# Estimating a spin-transfer torque with a ruler

Two layers of the same ferromagnet are separated by a thin insulating barrier, and 30 µA of electrons tunnel from the fixed layer to the free one. How strongly does this current twist the free layer's magnetization when the two layers' spin axes stand 60° apart? A vector diagram and one material parameter are enough for an answer.

The parameter is the tunnelling polarization, taken here as $P=0.6$ for both layers. In a simple model of elastic, spin-conserving tunnelling at low bias, it fixes how much spin accompanies the charge. If $I$ is the charge current and $J$ the majority current minus the minority current in either layer, then at angle $\theta$

$$\frac{J}{I}=\frac{P(1+\cos\theta)}{1+P^2\cos\theta}=\frac{0.90}{1.18}=0.763 .$$

So $J=22.9$ µA on each side of the barrier. What differs between the sides is the direction of the spin.

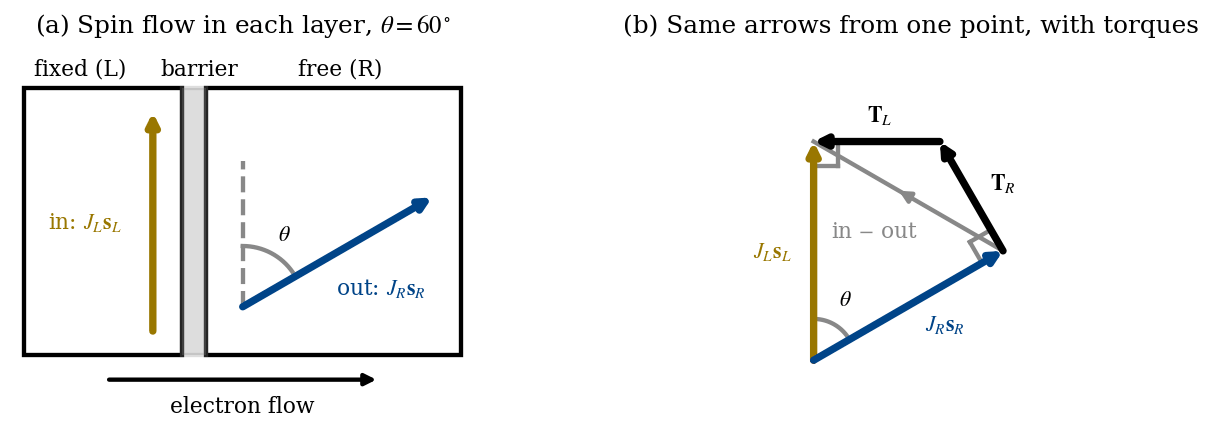

**The flows.** In panel (a), the gold arrow is the spin flow arriving from the left and the blue arrow is the flow leaving to the right. They point along the majority-spin directions $\mathbf s_L$ and $\mathbf s_R$, not along the electrons' path. Their lengths are $J_L$ and $J_R$, both equal to $J$ because the layers are alike.

**The missing spin.** Panel (b) starts both arrows from one point, so that they can be subtracted. The grey arrow is the result. Mark the length of the gold arrow on a strip of paper and lay it along the grey one: this compares the spin that goes missing with the spin that arrives. All of it is lost through a change of direction, none through a change of length.

**The division.** With no spin lost to the lattice, the two magnetizations must take up the grey arrow between them. Exchange can turn a magnetization but not stretch it, so each layer can accept only spin perpendicular to its own axis. The two small square corners mark this condition. It leaves a single way to get from the blue tip to the gold tip within the plane: first along $\mathbf T_R$, the torque on the free layer, then along $\mathbf T_L$, the torque on the fixed one. Follow $\mathbf T_R$ from the blue tip to see which way the free layer is being turned.

**The reading.** With the gold arrow as the unit of length, I measure

$$\frac{T_R}{J}=0.58\pm0.03 .$$

The uncertainty comes from placing the ends of thick arrows to about half a line width. The torque in units of current is therefore $0.58\times22.9=13.3$ µA. Each electron carries charge $e$ and spin $\hbar/2$, so multiplying by $\hbar/2e=0.329$ zJ/µA (1 zJ $=10^{-21}$ J) gives

$$\tau=0.329\times13.3\ \text{zJ}=(4.4\pm0.2)\ \text{zJ}.$$

This is the in-plane torque. A component perpendicular to the page may exist as well, but this balance does not determine it.

**A check by symmetry.** Draw a line from the common origin to the corner where the black arrows meet. It cuts the four-sided outline into two matching right triangles, each with angle $\theta/2$ at the origin. Hence

$$\frac{T_R}{J}=\tan\frac{\theta}{2}=\tan30^\circ=0.577,$$

in agreement with the ruler.

The polarization has dropped out of this ratio. For identical layers at a given angle and voltage, a different $P$ would enlarge or shrink the whole outline without changing its shape. No measurement of relative lengths in panel (b) could therefore reveal $P$; it enters the estimate only through $J/I$.

The quoted ±0.2 zJ thus covers the reading alone, with $P$ taken as exact. To see what an error in $P$ would add, repeat the first step with $P=0.56$: $J/I$ becomes $0.84/1.157=0.726$, and the torque at the same current falls by 5 %. That is as much as the ruler's own error. If $P$ is known to better than about 0.04, the reading limits the estimate; if not, $P$ does.